\section*{Why does a sphere of five Planck cells carry six spin states?}

\subsection*{Question}

On the plane with coordinates $(x,p)$ I turn a smooth function $f$ into the operator
\begin{equation}
Q(f)=f-p\,\frac{\partial f}{\partial p}-i\hbar\left(\frac{\partial f}{\partial p}\frac{\partial}{\partial x}-\frac{\partial f}{\partial x}\frac{\partial}{\partial p}\right),
\label{eq:plane}
\end{equation}
and I am told that $[Q(f),Q(g)]=i\hbar\,Q(\{f,g\})$ for all smooth $f$ and $g$. Now I want to treat the local moment of a $\mathrm{Mn}^{2+}$ dopant in a semiconductor, modelled as one isolated spin $j$ with the assumed value $2j=5$, that is, $j=5/2$. Its classical phase space is a sphere of symplectic area $4\pi S$, where $S$ is the classical length of the angular momentum.

Two things puzzle me. Formula \eqref{eq:plane} is local and seems to work for any $S$, so what forces $S$ to be a multiple of $\hbar/2$? And if $S=5\hbar/2$, the area is $5\times 2\pi\hbar$, which is five Planck cells. Why are there six states? Is there a model small enough to work through by hand?

\subsection*{Answer}

The integer comes from joining two local descriptions of the sphere. The extra state comes from a further condition, holomorphy: each holomorphic wave function that survives the joining is a fixed factor times a polynomial of degree at most $n$ in a complex coordinate $w$, and there are $n+1$ independent ones. For your spin $n=5$, and the polynomials are spanned by $1,w,w^2,w^3,w^4,w^5$.

\paragraph{1. The local rule.}
Write subscripts for partial derivatives and fix the conventions
\begin{equation}
\{f,g\}=f_xg_p-f_pg_x,\qquad X_f=f_p\partial_x-f_x\partial_p .
\end{equation}
The sphere needs a slightly more general operator than \eqref{eq:plane}, with a real constant $c$:
\begin{equation}
Q_c(f)=f-(p+c)f_p-i\hbar X_f .
\label{eq:Qc}
\end{equation}
Your formula is the case $c=0$. From the definitions, $X_fg=-\{f,g\}$, and the Jacobi identity gives $[X_f,X_g]=-X_{\{f,g\}}$. Differentiating the remaining terms gives
\begin{equation}
X_f\bigl(g-(p+c)g_p\bigr)-X_g\bigl(f-(p+c)f_p\bigr)
=-\{f,g\}+(p+c)\,\partial_p\{f,g\}.
\end{equation}
Multiply this by $-i\hbar$ and add $(-i\hbar)^2[X_f,X_g]=\hbar^2X_{\{f,g\}}$. The sum is
\begin{equation}
[Q_c(f),Q_c(g)]=i\hbar\,Q_c(\{f,g\}).
\label{eq:comm}
\end{equation}
So the commutator rule holds for every $c$, and nothing has restricted $S$ yet.

The constant has a geometric meaning. With the one-form $A=(p+c)\,dx$ and the covariant derivative $D=d-iA/\hbar$, equation \eqref{eq:Qc} reads $Q_c(f)=f-i\hbar D_{X_f}$. All these one-forms have the same symplectic form $\omega=dA=dp\wedge dx$.

\paragraph{2. Closing the sphere.}
On the sphere take $x=\varphi$, the azimuth, and $p=J_z$, with $-S\le p\le S$. The other components are
\begin{equation}
J_x=\sqrt{S^2-p^2}\,\cos\varphi,\qquad J_y=\sqrt{S^2-p^2}\,\sin\varphi ,
\end{equation}
and the bracket above gives $\{J_x,J_y\}=J_z$, as angular momentum requires. The area, oriented by $dp\wedge d\varphi$, is $2S\times2\pi=4\pi S$.

The azimuth is undefined at the poles, so a potential proportional to $d\varphi$ is regular at a pole if its coefficient vanishes there. This calls for two potentials:
\begin{equation}
A_{\rm s}=(p+S)\,d\varphi\ \ \text{(south)},\qquad
A_{\rm n}=(p-S)\,d\varphi\ \ \text{(north)}.
\end{equation}
They differ by $2S\,d\varphi$. The two descriptions of one wave function are therefore related by
\begin{equation}
\psi_{\rm s}=e^{2iS\varphi/\hbar}\,\psi_{\rm n}.
\label{eq:glue}
\end{equation}
Both functions must return to themselves when $\varphi$ grows by $2\pi$. Hence
\begin{equation}
e^{4\pi iS/\hbar}=1\quad\Longrightarrow\quad S=\frac{n\hbar}{2},\qquad \int\omega=4\pi S=2\pi\hbar n ,
\label{eq:int}
\end{equation}
with $n=1,2,3,\dots$ for $S>0$.

A cleverer choice of potentials does not avoid this. By Stokes' theorem, the loop integral of a regular potential equals the flux through the disc on which it is regular. The discs north and south of a latitude circle give phases that differ by the total flux divided by $\hbar$, whatever regular potentials are used.

Try a forbidden sphere, with $S/\hbar=2.3$. The two phases then disagree by 0.60 of a full turn. Formula \eqref{eq:Qc} still works on each patch, but \eqref{eq:glue} cannot join the patches. For the assumed spin, $S=5\hbar/2$ is 2.64 × 10⁻³⁴ J\,s and the area is 3.31 × 10⁻³³ J\,s. Dividing the area by $2\pi\hbar$ gives $n=5$.

\paragraph{3. Why the wave functions must be restricted.}
Integrality gives a consistent space of wave functions, but one that is too large for a spin. In the south description, \eqref{eq:Qc} gives
\begin{equation}
Q(J_z)=p-(p+S)-i\hbar\partial_\varphi=-S-i\hbar\partial_\varphi .
\end{equation}
Take a nonzero smooth function $b(p)$ that vanishes near both poles. For any integer $k$, the product $b(p)e^{ik\varphi}$ is an eigenfunction with eigenvalue $\hbar(k-n/2)$. The choice $k=n+1$ gives a value above $S$, and each value comes with infinitely many independent functions $b$.

The cure is to keep the wave functions that are holomorphic in the covariant sense. Let $\vartheta$ be the polar angle, $p=S\cos\vartheta$, and use
\begin{equation}
w=\cot\frac{\vartheta}{2}\,e^{i\varphi},\qquad |w|^2=\frac{S+p}{S-p},
\end{equation}
which is zero at the south pole. In this coordinate
\begin{equation}
A_{\rm s}=-iS\,\frac{\bar w\,dw-w\,d\bar w}{1+|w|^2},
\end{equation}
so the condition $D_{\bar w}\psi_{\rm s}=0$ becomes
\begin{equation}
\left(\frac{\partial}{\partial\bar w}+\frac n2\,\frac{w}{1+|w|^2}\right)\psi_{\rm s}=0
\quad\Longrightarrow\quad
\psi_{\rm s}=\frac{F(w)}{(1+|w|^2)^{n/2}},
\label{eq:hol}
\end{equation}
where $F$ is holomorphic for all finite $w$.

Now look from the north pole, where $z=1/w$ is the good coordinate. Equation \eqref{eq:glue} turns \eqref{eq:hol} into
\begin{equation}
\psi_{\rm n}=\frac{z^nF(1/z)}{(1+|z|^2)^{n/2}} .
\end{equation}
A term $w^k$ in the power series of $F$ contributes $z^{n-k}$. Regularity at $z=0$ removes every $k>n$. What remains is
\begin{equation}
F(w)=a_0+a_1w+\dots+a_nw^n ,
\end{equation}
a space of dimension $n+1$. For $n=5$ it has six basis functions.

\paragraph{4. The spin operators in closed form.}
Write the basis functions in the variables $p$ and $\varphi$:
\begin{equation}
\psi_k=\frac{w^k}{(1+|w|^2)^{n/2}}
=e^{ik\varphi}\,\frac{(S+p)^{k/2}(S-p)^{(n-k)/2}}{(2S)^{n/2}},\qquad k=0,\dots,n .
\end{equation}
For $J_+=J_x+iJ_y=\sqrt{S^2-p^2}\,e^{i\varphi}$, formula \eqref{eq:Qc} with $c=S$ gives, with $r=\sqrt{S^2-p^2}$,
\begin{equation}
Q(J_+)=e^{i\varphi}\left[\frac{S(S+p)}{r}+\frac{i\hbar p}{r}\,\partial_\varphi-\hbar r\,\partial_p\right].
\end{equation}
Acting on $\psi_k$ and using $S=n\hbar/2$, the bracket reduces to the factor $\hbar(n-k)(S+p)/r=\hbar(n-k)|w|$. The operator for $J_-=J_x-iJ_y$ works out in the same way. Altogether,
\begin{equation}
\begin{aligned}
Q(J_z)\psi_k&=\hbar\left(k-\tfrac n2\right)\psi_k,\\
Q(J_+)\psi_k&=\hbar(n-k)\,\psi_{k+1},\\
Q(J_-)\psi_k&=\hbar k\,\psi_{k-1}.
\end{aligned}
\label{eq:ladder}
\end{equation}
The ladder stops by itself at $k=0$ and at $k=n$. The $J_z$ eigenvalues are $\hbar m$ with $m=k-n/2$, from $-n/2$ to $n/2$ in unit steps. This is the irreducible representation with spin $j=n/2$.

For matrices we need an inner product. Integrating over the sphere with the measure $dp\,d\varphi/(2\pi\hbar)$ gives
\begin{equation}
\langle\psi_k|\psi_l\rangle=\delta_{kl}\,\frac{n\,k!\,(n-k)!}{(n+1)!} .
\label{eq:norm}
\end{equation}
Between normalised states $|k\rangle$ the raising operator has the elements
\begin{equation}
\langle k+1|Q(J_+)|k\rangle=\hbar\sqrt{(n-k)(k+1)} .
\end{equation}
For $n=5$ these are $\hbar$ times $\sqrt5,\ \sqrt8,\ 3,\ \sqrt8,\ \sqrt5$. With $M_x$ the matrix of $Q(J_x)/\hbar$, half the sum of the raising matrix and its transpose, the characteristic polynomial is
\begin{equation}
\det(\lambda-M_x)=\left(\lambda^2-\tfrac14\right)\left(\lambda^2-\tfrac94\right)\left(\lambda^2-\tfrac{25}{4}\right).
\end{equation}
The $x$ component has the same six eigenvalues as the $z$ component, although the basis was built around the $z$ axis.

\paragraph{5. Six levels in a magnetic field.}
Put the model spin in a field of $B=1$ T with an assumed factor $g=2$. With the moment antiparallel to the angular momentum, the classical energy for a field along $z$ is
\begin{equation}
H=\frac{g\mu_{\rm B}B}{\hbar}\,J_z\quad\Longrightarrow\quad E_m=g\mu_{\rm B}B\,m .
\end{equation}
The complete solution of the model is:

\begin{center}
\begin{tabular}{ccccc}
$k$ & $F(w)$ & $m$ & $\langle\psi_k|\psi_k\rangle$ & $E_m$ (meV)\\
\hline
0 & $1$ & $-5/2$ & $5/6$ & −0.289\\
1 & $w$ & $-3/2$ & $1/6$ & −0.174\\
2 & $w^2$ & $-1/2$ & $1/12$ & −0.0579\\
3 & $w^3$ & $1/2$ & $1/12$ & 0.0579\\
4 & $w^4$ & $3/2$ & $1/6$ & 0.174\\
5 & $w^5$ & $5/2$ & $5/6$ & 0.289
\end{tabular}
\end{center}

The spacing is 0.116 meV. Classically the moment precesses at $\dot\varphi=\partial H/\partial p=g\mu_{\rm B}B/\hbar$, which is 1.76 × 10¹¹ s$^{-1}$. This is the level spacing divided by $\hbar$. The highest and lowest levels coincide with the classical extremes $\pm g\mu_{\rm B}BS/\hbar$.

Tilting the field by an angle $\alpha$ towards $x$ replaces $J_z$ by $J_z\cos\alpha+J_x\sin\alpha$. The unitary operator $e^{-i\alpha Q(J_y)/\hbar}$ carries one Hamiltonian into the other, so the levels stay put. Diagonalising the six-by-six matrix at $\alpha=0.7$ rad gives a lowest level of −0.289 meV, in agreement with the first row.

\paragraph{6. So why six from five cells?}
Draw the latitude circles around which a phase can be transported consistently. In the south description, transport around the circle at height $p$ multiplies the wave function by $e^{2\pi i(p+S)/\hbar}$. Setting this factor to one gives
\begin{equation}
p_k=-S+k\hbar=\hbar\left(k-\tfrac n2\right),\qquad k=0,\dots,n .
\end{equation}
The first and last circles have shrunk to the poles. Neighbouring circles enclose a belt of area $2\pi\hbar$. There are five belts, and the states sit on their six boundaries. The heights are the eigenvalues of $Q(J_z)$ found in \eqref{eq:ladder}.

Each height $p_k$ coincides with the maximum of the density of the holomorphic state $\psi_k$. The curves show the normalised densities $|\psi_k|^2/\langle\psi_k|\psi_k\rangle$ against $p/\hbar$ for $n=5$, and the dots mark their values at the heights $p_k$. The densities spread over the neighbouring belts and overlap, so a state peaks on its circle without being confined to it.

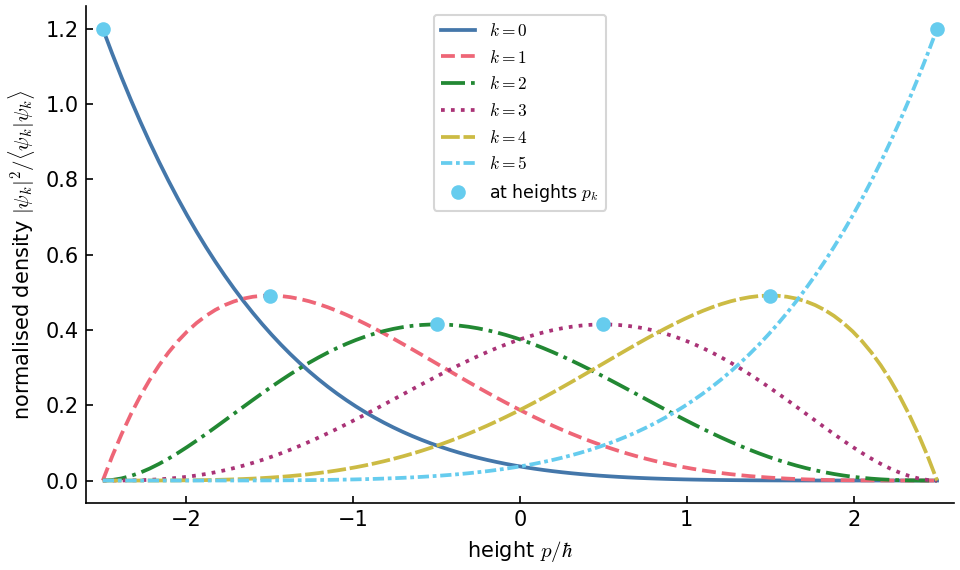

\paragraph{7. Comparison with the general statement.}
Let a symplectic manifold have a form $\omega$ whose integral over every closed oriented surface is an integer multiple of $2\pi\hbar$. By the Weil--Kostant theorem it then carries a Hermitian line bundle with a compatible connection $D$ of curvature $-i\omega/\hbar$. The operators $Q(f)=f-i\hbar D_{X_f}$ act on its sections and obey the commutator rule for all smooth $f$. Line by line, the model gives:

\begin{itemize}
\item \emph{Integrality.} The sphere is itself the closed surface to be tested, and its condition is \eqref{eq:int}. The spin has $n=5$.
\item \emph{Number of states.} The Riemann--Roch theorem gives $n+1$ independent holomorphic sections for a line bundle of degree $n\ge0$ on the Riemann sphere. The six monomials are those sections.
\item \emph{Spin.} The ladder \eqref{eq:ladder} has $j=n/2=5/2$, so $S=j\hbar$.
\item \emph{Products.} The rule preserves brackets, but not products. The sum of the squared spin matrices is $\hbar^2j(j+1)$, whose square root is 2.96\,$\hbar$, whereas the classical length is $S=2.5\,\hbar$.
\end{itemize}

One qualification concerns the words ``for all $f$''. They refer to the large space of section 3. On the six states, $Q(f)$ is an operator if it maps holomorphic sections to holomorphic sections. The three components of $\mathbf J$ do so, by \eqref{eq:ladder}, and so does every real linear combination of them, including the field energy above. The function $J_z^2$ does not:
\begin{equation}
Q(J_z^2)\psi_k=p\,(2\hbar m-p)\,\psi_k=\left[\hbar^2m^2-(p-\hbar m)^2\right]\psi_k .
\label{eq:sq}
\end{equation}
The result has the angular factor $e^{ik\varphi}$, and the holomorphic sections with that factor are the multiples of $\psi_k$. Since the bracket in \eqref{eq:sq} varies with $p$, the result lies outside the six-dimensional space. An anisotropy term proportional to $J_z^2$ therefore needs a further prescription. Squaring the matrix of $Q(J_z)$ is one, and it keeps the constant $\hbar^2m^2$ and drops the term $(p-\hbar m)^2$.